Dear colleague,

The minority-spin $t_{2g}$ electrons on the B sites of Fe$_3$O$_4$ can be modelled in two ways on one lattice. One orbital per site with equal hopping gives flat bands. Three $t_{2g}$ orbitals with $\sigma$ overlap give independent chains. Eight sites show the levels of both at the wave vectors $\Gamma$ and $X$.

\textbf{The eight sites.} Let $a$ be the cubic lattice constant, and set $\mathbf a_0=0$, $\mathbf a_1=\tfrac a2(0,1,1)$, $\mathbf a_2=\tfrac a2(1,0,1)$, $\mathbf a_3=\tfrac a2(1,1,0)$. The primitive translations are $\mathbf a_1,\mathbf a_2,\mathbf a_3$, and the four B sites of a cell sit at $\mathbf a_\mu/2$, with $\mu=0,1,2,3$. They form a tetrahedron with edge $d=a/(2\sqrt2)$. The six neighbours of a site are the other three corners of this tetrahedron and their images under inversion through the site. The image of site $\nu$ through site $\mu$ is again of type $\nu$, in the cell displaced by $\mathbf a_\mu-\mathbf a_\nu$.

Take two cells with periodic boundaries such that $\mathbf a_1$ and $\mathbf a_2$ exchange the cells while $\mathbf a_3$ returns each cell to itself. The allowed wave vectors are then $\Gamma$ and $X=(2\pi/a)(0,0,1)$. Let the site energy be zero and the matrix element $-t$ per bond, with an assumed $t=0.15$ eV. The electrons all have one spin, so each state holds one electron.

States even under exchange of the cells belong to $\Gamma$. There every pair of different site types is coupled by $-2t$. The uniform state has energy $-6t$, and the three states whose amplitudes sum to zero have energy $2t$.

Odd states belong to $X$. The two bonds of a pair cancel, except for the pairs $(0,3)$ and $(1,2)$, which keep $-2t$. Each of these pairs gives one level at $-2t$ and one at $2t$. The whole spectrum is

\begin{center}
\begin{tabular}{llll}
Wave vector & Level & Energy (eV) & States\\
$\Gamma$ & $-6t$ & $-0.900$ & 1\\
$\Gamma$ & $2t$ & $0.300$ & 3\\
$X$ & $-2t$ & $-0.300$ & 2\\
$X$ & $2t$ & $0.300$ & 2
\end{tabular}
\end{center}

Two states at $2t$ occur at both wave vectors, and $\Gamma$ has a third.

\textbf{The infinite lattice.} For any $\mathbf k$, write the amplitude on site $\mu$ of cell $\mathbf R$ as $c_\mu e^{i\mathbf k\cdot\mathbf R}$. Collect the phases $u_\mu=e^{i\mathbf k\cdot\mathbf a_\mu}$ in a column $u$, and let $e$ be the column of four ones. The neighbour rule gives the Bloch matrix
\begin{equation}
H(\mathbf k)=2t\,\mathbf 1-t\left(e e^{\dagger}+u u^{\dagger}\right).
\end{equation}
Four amplitudes can be orthogonal to both $e$ and $u$ in at least two independent ways, and every such state has energy $2t$. This gives two flat bands. In the space spanned by $e$ and $u$, the bracket has the eigenvalues of the overlap matrix of these columns, $4\pm|f|$, so that
\begin{equation}
E_\pm(\mathbf k)=-2t\pm t\,|f(\mathbf k)|,\qquad f(\mathbf k)=\sum_{\mu=0}^{3}e^{i\mathbf k\cdot\mathbf a_\mu}.
\end{equation}
When $u$ is proportional to $e$, the span has one dimension and the remaining state joins the level $2t$, which the same formula gives.

Since $|f|\le4$, the spectrum runs from $-6t$ to $2t$. Equality requires all four phases to be equal, which happens at $\Gamma$ and its reciprocal-lattice equivalents. The upper dispersing band therefore touches the flat pair there and nowhere else. The eight-site table is the case $f(\Gamma)=4$, $f(X)=0$.

Where do the dispersing bands meet the flat pair, and where do they meet each other? The plot shows the one-orbital bands for $t=0.15$ eV along straight lines from $L=(\pi/a)(1,1,1)$ through $\Gamma$ to $X$. On this path the upper dispersing band touches the flat pair only at $\Gamma$ and meets the lower one only at $X$.

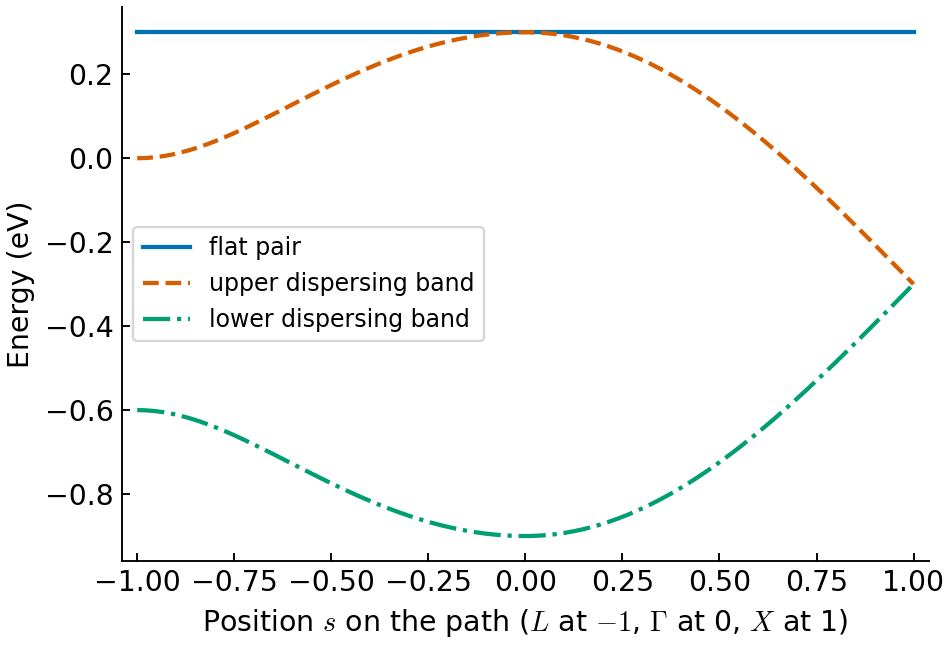

The columns $e$ and $u$ stand for the two tetrahedra that meet at each site. The tetrahedron centres form a diamond lattice, each B site is the midpoint of one diamond bond, and two B sites are neighbours when their bonds share an end. The B sublattice is thus the line graph of diamond, and $f$ is the diamond structure sum.

\textbf{Three orbitals instead of one.} Now put $d_{xy}$, $d_{yz}$ and $d_{zx}$ on each site, with equal energies set to zero, and keep the nearest-neighbour integral $V_{dd\sigma}<0$ alone. On a bond along $[110]$, the normalised $\sigma$ orbital has overlap $\sqrt3/2$ with $d_{xy}$. It has none with $d_{yz}$ or $d_{zx}$, which are odd under $z\to-z$. Along $[1\bar10]$ the overlap with $d_{xy}$ changes sign on both sites, so the product is unchanged. The hopping is
\begin{equation}
\tfrac34V_{dd\sigma}=-t .
\end{equation}
I use the same assumed $t$ as before, which means $V_{dd\sigma}=-0.200$ eV.

Through each site runs one line of neighbours in each cube plane. A $d_{xy}$ electron moves along the line in the $xy$ plane, and the other two orbitals follow by permuting the axes. Every orbital thus belongs to one straight chain, and no matrix element joins different chains. With $k$ the wave-vector component along the chain,
\begin{equation}
E(k)=-2t\cos(kd).
\end{equation}
The lattice repeats along a chain after $2d$, so each of the six $\langle110\rangle$ directions gives two bands $\pm2t\cos(kd)$ in the primitive zone. That makes the twelve $t_{2g}$ bands.

On the eight sites, $\Gamma$ has six levels at $-2t$ and six at $2t$. At $X$ there are two at $-2t$, two at $2t$ and eight at zero. The total width is $4t=0.600$ eV, against $8t=1.20$ eV for the one-orbital model.

\textbf{Filling and period.} I count electrons with formal charges: O$^{2-}$, Fe$^{3+}$ on the A site, and a charge of $5+$ shared by two B sites. Iron has eight valence electrons, so a B site keeps $8-\tfrac52=\tfrac{11}2$ on average. With five in a filled majority-spin shell, half a minority electron per B site remains.

In the one-orbital model this is two electrons per primitive cell, which fill both dispersing bands and leave the flat pair empty. In the chain model, let $m$ of the three orbitals share the electrons equally. The filling per chain site is $n=1/(2m)$, and the Fermi points are $\pm k_F$ with $k_F=\pi n/d$. I call the Peierls period that of the cosine modulation which couples these two points directly. Its wave number is $2k_F$, hence
\begin{equation}
\lambda=\frac{2\pi}{2k_F}=\frac dn=2m\,d .
\end{equation}
The period is $2d$ if one orbital takes all the electrons, $4d$ for two and $6d$ for three.

For $m=1$, two sites per repeat are enough. Site energies $\pm\Delta$ in alternation give
\begin{equation}
E(k)=\pm\sqrt{\Delta^2+4t^2\cos^2(kd)} .
\end{equation}
The gap at $k_F=\pi/(2d)$ is $2\Delta$. The lower band is full, and each of its levels lies below its value at $\Delta=0$.

For $m=3$, take six sites $j$ with energies $2\Delta\cos(\pi j/3)$. The modulation couples $k_F=\pi/(6d)$ and $-k_F$ by $\Delta$. To first order in $\Delta$, the level at $-\sqrt3\,t=-0.260$ eV splits by $2\Delta$. For an assumed $\Delta=10$ meV this is $20.00$ meV. Diagonalising the six-site matrix at the Bloch phase $6k_Fd=\pi$ gives $19.97$ meV, which agrees within one percent.

If a modulation along $\langle110\rangle$ in your diffraction data is the cosine modulation that couples the two Fermi points directly, then under equal sharing a period $2md$ corresponds to $m$ occupied orbitals.

With best regards,

Your theorist colleague